# Wolff diffusion limit of impact ionisation

**Conventions.** $e>0$ is the elementary charge, $F$ the magnitude of a uniform field and $eF$ the force on an electron, along $z$. The energy $E$ is counted from the edge of a single isotropic parabolic band with mass $m$, so $E=mv^2/2$. The density of states is $g(E)\propto\sqrt E$, which gives $g\,v\propto E$. The electrons are non-degenerate, uniform in space and in a steady state.

Collisions emit or absorb one phonon of energy $\hbar\omega$ and make the direction of motion random. Their total mean free path $\lambda$ does not depend on energy. With the phonon occupation $N$, a collision is an emission with probability $p_e=(N+1)/(2N+1)$ and an absorption with probability $p_a=N/(2N+1)$. The mean energy loss per collision is therefore

$$E_R=(p_e-p_a)\,\hbar\omega=\frac{\hbar\omega}{2N+1}.$$

The limit treated is $\hbar\omega\ll eF\lambda$. Since $E_R\le\hbar\omega$, it includes $E_R\ll eF\lambda$.

## Problem 1: the anisotropic part

Write $f=f_0(E)+f_1(E)\cos\theta$, with $\theta$ the angle between velocity and force. Find $f_1$ from $f_0$.

**Solution.** The Boltzmann equation is

$$\frac{eF}{m}\frac{\partial f}{\partial v_z}=C[f].$$

Acting on $f_0$, the field term gives $(eF/m)\cos\theta\,df_0/dv=eFv\cos\theta\,df_0/dE$. Acting on $f_1\cos\theta$, it gives harmonics of order 0 and 2, which do not enter the $\cos\theta$ balance.

Collisions randomise direction, so scattering into a state has no $\cos\theta$ part. Scattering out removes $f_1\cos\theta$ at the rate $v/\lambda$. Hence

$$eFv\,\frac{df_0}{dE}=-\frac v\lambda f_1
\quad\Longrightarrow\quad
f_1=-eF\lambda\,\frac{df_0}{dE}.$$

## Problem 2: diffusion in energy

Find the upward flux of electrons through energy $E$ that the field drives.

**Solution.** An electron gains energy at the rate $eFv\cos\theta$. The average of $\cos\theta\,(f_0+f_1\cos\theta)$ over all directions is $f_1/3$, so

$$J_F=g\,eFv\,\frac{f_1}{3}=-g\,D\,\frac{df_0}{dE},\qquad D=\frac{(eF)^2v\lambda}{3}.$$

The field thus acts as diffusion in energy with coefficient $D$.

## Problem 3: loss to phonons

Find the flux through $E$ caused by collisions, to second order in $\hbar\omega$.

**Solution.** Let $h(E)=g\,v f_0/\lambda$ be the collision rate per unit energy. Absorptions cross $E$ upwards from the interval of width $\hbar\omega$ below it, and emissions cross it downwards from the interval above:

$$J_c=p_a\int_{E-\hbar\omega}^{E}h\,dE'-p_e\int_E^{E+\hbar\omega}h\,dE'.$$

Expanding in $\hbar\omega$ and using $p_e+p_a=1$,

$$J_c=-E_R\,h-\frac{(\hbar\omega)^2}{2}\frac{dh}{dE}+\dots$$

The first term is a steady loss of energy at the rate $E_Rv/\lambda$. Because $g\,v\propto E$, the second term equals

$$-\frac{(\hbar\omega)^2}{2}\,\frac{g\,v}{\lambda}\left(\frac{df_0}{dE}+\frac{f_0}{E}\right).$$

- Its derivative part is smaller than $J_F$ by the factor $3(\hbar\omega)^2/[2(eF\lambda)^2]$.
- Its other part is smaller than the steady loss by the factor $(\hbar\omega)^2/(2E_RE)$.

Both are dropped for $\hbar\omega\ll eF\lambda$ and $E\gg(\hbar\omega)^2/(2E_R)$.

## Problem 4: the electron temperature

Find $f_0$ without ionisation, and test whether it is nearly isotropic.

**Solution.** No electrons enter or leave at high energy, so the steady flux $J_F+J_c$ vanishes at every $E$:

$$\frac{(eF)^2v\lambda}{3}\frac{df_0}{dE}+\frac{E_Rv}{\lambda}f_0=0.$$

The speed cancels, and the solution is a Maxwellian:

$$f_0\propto e^{-E/k_BT_e},\qquad k_BT_e=\frac{(eF\lambda)^2}{3E_R}.$$

Problem 1 then gives

$$\frac{f_1}{f_0}=\frac{eF\lambda}{k_BT_e}=\frac{3E_R}{eF\lambda}\equiv\varepsilon\ll1.$$

For the second harmonic, write the next term of $f$ as $f_2P_2(\cos\theta)$. The field acting on $f_1\cos\theta$ produces it, and collisions remove it at the rate $v/\lambda$:

$$f_2=-\frac23\,eF\lambda\left(\frac{df_1}{dE}-\frac{f_1}{2E}\right)
\quad\Longrightarrow\quad
\frac{f_2}{f_0}=\frac23\varepsilon^2+\frac{E_R}{E}.$$

This is small for $\varepsilon\ll1$ and $E\gg E_R$, which justifies the two-term form.

## Problem 5: the ionisation coefficient

Above a threshold $E_i$, let electrons ionise with a constant mean free path $\lambda_i$. Find $\alpha$, the number of ionising events per electron and unit drift length, to lowest order in $1/\lambda_i$.

**Solution.** At this order $f_0$ is the Maxwellian of Problem 4. The coefficient is the ionisation rate per volume divided by the particle flux along $z$. The common constant in $g\,v\propto E$ cancels:

$$\alpha=\frac{\dfrac1{\lambda_i}\displaystyle\int_{E_i}^{\infty}E f_0\,dE}{\dfrac13\displaystyle\int_0^\infty E f_1\,dE}.$$

With $f_0=e^{-E/k_BT_e}$, the numerator is $k_BT_e(E_i+k_BT_e)e^{-E_i/k_BT_e}/\lambda_i$ and the denominator is $eF\lambda\,k_BT_e/3$. Therefore

$$\boxed{\alpha=\frac{3(E_i+k_BT_e)}{eF\lambda\,\lambda_i}\exp\!\left[-\frac{3E_RE_i}{(eF\lambda)^2}\right]}$$

The prefactor also depends on the field. With $x=E_i/k_BT_e$ and $T_e\propto F^2$,

$$\frac{d\ln\alpha}{d\ln F}=2x-1+\frac{2}{1+x}.$$

The exponential alone gives $2x$. It governs the field dependence for $x\gg1$, that is, for $eF\lambda\ll\sqrt{3E_RE_i}$. Together with the diffusion condition this defines a window for $eF\lambda$.

## Problem 6: when ionisation leaves the tail intact

Find how ionisation steepens the tail of $f_0$ far above $E_i$.

**Solution.** Ionisation removes electrons from the tail, so $d(J_F+J_c)/dE=-g\,v f_0/\lambda_i$. Insert $f_0\propto e^{-\sigma E/k_BT_e}$ and keep the leading terms at large $E$:

$$\sigma^2-\sigma=b,\qquad b=\frac{\lambda\,k_BT_e}{\lambda_iE_R},\qquad \sigma=\frac{1+\sqrt{1+4b}}2.$$

The Maxwellian slope $\sigma=1$ returns for $b\ll1$.

## Problem 7: an InP multiplication layer

Evaluate the model for an InP layer of thickness 500 nm at 300 K, for the three fields in the table.

**Inputs.** The compiled LO frequency is 343.6 cm⁻¹ (Ioffe Institute, temperature not stated), used here at the layer temperature. The compiled gap is 1.35 eV (300 K; Wing 2021). Three parameters are assumed:

- a threshold of 1.5 times the gap
- $\lambda=$ 5 nm
- $\lambda_i=$ 5000 nm

The results below are those of this model.

**Solution.** The phonon energy is $\hbar\omega=$ 42.6 meV. The Bose occupation is $N=$ 0.238, so $E_R=$ 28.8 meV. The threshold is $E_i=$ 2.02 eV.

| $F$ (V/cm) | $eF\lambda$ (eV) | $\varepsilon$ | $k_BT_e$ (eV) | $x$ | $\alpha$ (cm⁻¹) |
|---|---|---|---|---|---|
| 5 × 10⁵ | 0.250 | 0.346 | 0.722 | 2.80 | 3990 |
| 6 × 10⁵ | 0.300 | 0.288 | 1.04 | 1.95 | 8740 |
| 7 × 10⁵ | 0.350 | 0.247 | 1.42 | 1.43 | 1.41 × 10⁴ |

**Checks of the premises.**

- At the lowest field, the dropped phonon diffusion is 0.0436 of the field diffusion, and $f_2/f_0$ at threshold is 0.0941.
- At the highest field, $b=$ 0.0491 and the tail slope is $\sigma=$ 1.05. If each event costs the energy $E_i$, ionisation takes the fraction $\alpha E_i/(eF)=$ 0.0408 of the power supplied by the field.
- The upper scale of the window is $\sqrt{3E_RE_i}=$ 0.419 eV. All three values of $eF\lambda$ lie below it and above $\hbar\omega$.

**Field dependence.** From the lowest to the highest field, $\alpha$ grows by a factor of 3.53. The exponential alone would give 3.95. The difference comes from the prefactor, so a fit of the exponential alone to these $\alpha$ values would return a wrong $E_RE_i/\lambda^2$.

The comparison of the full $\alpha$ with its exponential alone is plotted against $eF\lambda$ over the field range of the table, with $\lambda=$ 5 nm, $\lambda_i=$ 5000 nm, $E_i=$ 2.02 eV and $E_R=$ 28.8 meV held fixed. The two curves are matched at the lowest field, and the exponential alone rises above the full result as the field increases.

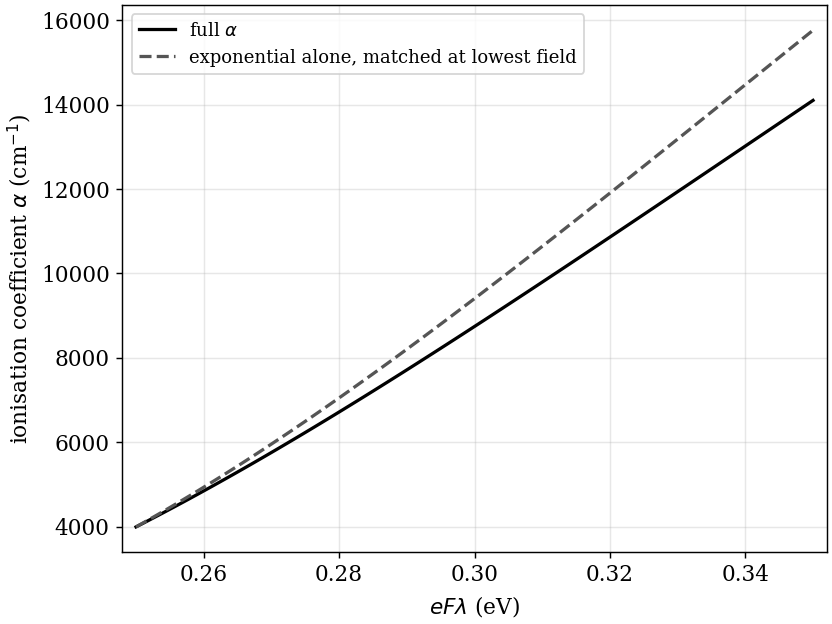

**Layer.** If the steady distribution holds across the whole layer, an electron that crosses it causes $\alpha w$ ionising events on average, where $w$ is the thickness. For the three fields this is 0.200, 0.437 and 0.705.